# Time-step limits for a vibrating nanotube segment: discrete Euler–Lagrange equations and the discrete Noether theorem

## From a discrete action to a time step

Let $q_n$ collect all coordinates at time $n\tau$, with fixed step $\tau$. A smooth discrete Lagrangian $L_d(q_n,q_{n+1})$ stands for the action over one step. The discrete action is $S_d=\sum_n L_d(q_n,q_{n+1})$, and its first and last configurations are held fixed. $D_1$ and $D_2$ denote gradients with respect to the first and second argument.

An interior $q_n$ occurs in two terms of the sum, so stationarity gives the discrete Euler–Lagrange equation

$$D_2L_d(q_{n-1},q_n)+D_1L_d(q_n,q_{n+1})=0 .$$

Define $p_n=-D_1L_d(q_n,q_{n+1})$. The equation then says that also $p_n=D_2L_d(q_{n-1},q_n)$. If the matrix $D_1D_2L_d$ is invertible, the definition can be solved locally for $q_{n+1}$, which gives a map $(q_n,p_n)\to(q_{n+1},p_{n+1})$. Along it

$$dL_d=-p_n\cdot dq_n+p_{n+1}\cdot dq_{n+1}.$$

A second exterior derivative gives zero on the left, hence $dq_{n+1}\wedge dp_{n+1}=dq_n\wedge dp_n$, summed over coordinates. The map is symplectic.

For particles of equal mass $M$ in a potential $V$, the trapezoidal choice is

$$L_d=\tau\left[\frac M2\left|\frac{q_{n+1}-q_n}{\tau}\right|^2-\frac{V(q_n)+V(q_{n+1})}2\right].$$

Here $D_1D_2L_d=-M/\tau$ times the unit matrix, which is invertible. The Euler–Lagrange equation becomes the Verlet rule

$$M\,\frac{q_{n+1}-2q_n+q_{n-1}}{\tau^2}=-\nabla V(q_n).$$

## What symmetry conserves

Suppose $L_d$ is unchanged when one continuous group acts on both arguments together, with infinitesimal displacement $\xi(q)$. Differentiating along the group gives

$$D_1L_d\cdot\xi(q_n)+D_2L_d\cdot\xi(q_{n+1})=0 .$$

With the two expressions for the momentum, this is

$$p_{n+1}\cdot\xi(q_{n+1})=p_n\cdot\xi(q_n).$$

This discrete Noether theorem contains no expansion in $\tau$. In exact arithmetic the conservation holds at every step size.

If $V$ depends on interparticle distances alone, the trapezoidal $L_d$ is invariant under translations and rotations. Verlet then conserves total momentum and total angular momentum.

## The nanotube model and its dimensionless groups

Model the axial vibration of a carbon nanotube segment as $N$ rigid rings joined by harmonic springs $K$, with free ends. The assumed parameters are $N=$ 40 rings, 20 carbon atoms per ring and $K=$ 1000 N/m. With a carbon mass of 12.011 amu, a ring has $M=$ 240 amu.

The step and the spring combine into one group,

$$\sigma=\omega_0\tau,\qquad \omega_0=\sqrt{K/M}.$$

The equations are linear in the displacements, so frequencies do not depend on amplitude. The remaining groups are $N$ and the mode number $j$. The free-end modes have ring displacements proportional to $\cos[2\theta_j(l+\tfrac12)]$, $l=0,\dots,N-1$, and

$$\omega_j=2\omega_0\sin\theta_j,\qquad \theta_j=\frac{j\pi}{2N},\qquad j=0,\dots,N-1 .$$

Inserting $\cos(n\Omega_j\tau)$ into the Verlet rule gives the frequency $\Omega_j$ of the computed motion:

$$\sin\frac{\Omega_j\tau}{2}=x_j,\qquad x_j=\frac{\omega_j\tau}{2}=\sigma\sin\theta_j .$$

Mode $j=0$ is uniform drift, the motion that carries the total momentum. The vibrations of the free segment are the modes $j\ge1$.

## Small steps

For $x_j\ll1$, expanding the arcsine gives

$$\frac{\Omega_j}{\omega_j}=1+\frac{x_j^2}{6}+\frac{3x_j^4}{40}+\dots$$

The computed vibration is too fast. Its phase error reaches one radian after

$$T_j\simeq\frac{24}{\omega_j^3\tau^2}\simeq\frac{24N^3}{\pi^3j^3\,\omega_0\sigma^2},$$

where the second form also needs $j\ll N$. For $\tau=$ 2 fs, an assumed setting, $T_1$ is 98.7 ns, while the highest mode gives 5.99 ps.

Energy has its own correction. For a mode coordinate $Q$ with mass $M$ and momentum $p$, the Verlet map conserves

$$\tilde E=\frac{p^2}{2M}+\frac{M\omega_j^2}{2}(1-x_j^2)Q^2 .$$

For $x_j<1$ the points lie on an ellipse. On it the ordinary energy $H$ ranges from $\tilde E$ at $Q=0$ to $\tilde E/(1-x_j^2)$ at $p=0$. Its relative swing is therefore at most

$$\frac{x_j^2}{1-x_j^2}\simeq x_j^2\quad(x_j\ll1).$$

The bound reaches 1 at $x_j=1/\sqrt2$, which marks the energy crossover.

## Large steps

Just below the edge, at $x_j=1-\delta$ with $0<\delta\ll1$, the phase advance per step is $\Omega_j\tau\simeq\pi-2\sqrt{2\delta}$, and the energy bound grows as $1/(2\delta)$. At $x_j=1$ the recurrence has the solution $(-1)^n n$, which is unbounded. Above the edge, the growing solution is multiplied per step by a factor of magnitude

$$e^{2\,\mathrm{arcosh}\,x_j}\simeq
\begin{cases}1+2\sqrt{2\delta}, & x_j=1+\delta,\ 0<\delta\ll1\\ \omega_j^2\tau^2, & x_j\gg1.\end{cases}$$

The highest mode, $j=N-1$, reaches the edge first. All vibrations stay bounded if

$$\sigma<\frac1{\cos(\pi/2N)} .$$

For the model segment this means $\tau<$ 19.99 fs. At an assumed 25 fs the growing solution of the highest mode is multiplied by 4.01 in magnitude each step. Total momentum is still conserved, so its constancy is no test of stability.

| $\tau$ (fs, assumed) | $\sigma$ | $\Omega_1/\omega_1-1$ | $\Omega_{N-1}/\omega_{N-1}-1$ | energy-swing bound, $j=N-1$ |
|---|---|---|---|---|
| 2 | 0.100 | 2.58 × 10⁻⁶ | 0.00168 | 0.0101 |
| 10 | 0.501 | 6.44 × 10⁻⁵ | 0.0473 | 0.334 |
| 19 | 0.951 | 2.33 × 10⁻⁴ | 0.320 | 9.37 |

## Short and long segments

Two rings have one vibration, $\omega_1=\sqrt2\,\omega_0$, and the limit $\sigma<\sqrt2$. For $N\gg1$,

$$\frac1{\cos(\pi/2N)}\simeq1+\frac{\pi^2}{8N^2},\qquad
\omega_1\simeq\frac{\pi\omega_0}{N}\left(1-\frac{\pi^2}{24N^2}\right).$$

The permitted step tends to $1/\omega_0$, while the slowest period grows in proportion to $N$. The number of steps per slowest period therefore grows as $N$ at fixed $\sigma$. The model's lowest frequency, $\omega_1/2\pi$, is 0.626 THz.

Compare $\Omega_j$ with the long-segment value $\pi j\omega_0/N=2\omega_0\theta_j$:

$$\frac{\Omega_j}{2\omega_0\theta_j}=1+\frac{(\sigma^2-1)\theta_j^2}{6}+\dots\quad(\theta_j\ll1).$$

The ring spacing lowers the frequency and the finite step raises it. The two effects cross at $\sigma=1$, here $\tau=$ 19.97 fs. There $x_j=\sin\theta_j$, so $\Omega_j=\pi j\omega_0/N$ for every mode. This agreement is with the long-segment formula, not with the ring model's own $\omega_j$.

The comparison of $\Omega_j$ with the long-segment value is plotted as frequency against mode number for the free segment, with $N=$ 40 rings, $K=$ 1000 N/m and $M=$ 240 amu held fixed. The ring model's own frequencies bend below the straight long-segment line, and the computed ones rise towards it as the step grows from 10 fs to 19 fs. At $\tau=1/\omega_0$ they lie on the line, where the highest modes are furthest from the ring model.

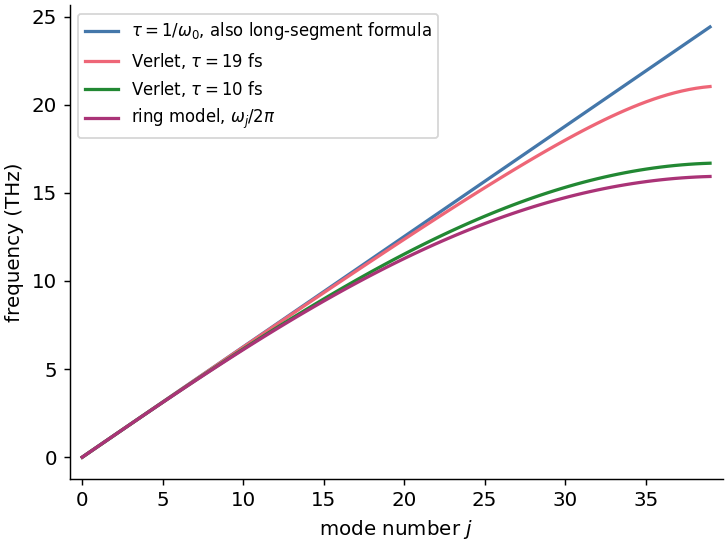

## Weak and strong tethers

Now attach every ring to its rest position by a spring $\kappa$. Translation invariance is lost, and a new group $\rho=\kappa/K$ enters:

$$\omega_j^2=\omega_0^2\left(\rho+4\sin^2\theta_j\right).$$

For $j\ge1$ the limits are

$$\omega_j\simeq
\begin{cases}2\omega_0\sin\theta_j\left(1+\dfrac{\rho}{8\sin^2\theta_j}\right), & \rho\ll4\sin^2\theta_j\\
\sqrt{\kappa/M}\left(1+\dfrac{2\sin^2\theta_j}{\rho}\right), & \rho\gg4\sin^2\theta_j.\end{cases}$$

The crossover lies at $\rho=4\sin^2\theta_j$. For an assumed $\kappa=$ 0.1 N/m, $\rho$ is 1.00 × 10⁻⁴, against 0.00617 for $4\sin^2\theta_1$. All modes with $j\ge1$ are on the weak-tether side, and to first order in $\rho$ the frequency of $j=1$ is raised by a fraction 0.00811.

The total momentum $P_n$ responds differently. If the centre of mass starts at its rest position and $\tau\sqrt{\kappa/M}<2$, then

$$P_n=P_0\cos(n\varphi),\qquad \sin\frac{\varphi}{2}=\frac{\tau}{2}\sqrt{\frac{\kappa}{M}} .$$

For small $\tau\sqrt{\kappa/M}$ and times $t=n\tau\ll\sqrt{M/\kappa}$, the fractional loss is $\kappa t^2/(2M)$. The crossover time $\sqrt{M/\kappa}$ is 2.00 ps in the model. Removing the tether, $\kappa\to0$, sends this time to infinity and restores the conservation law of the free segment.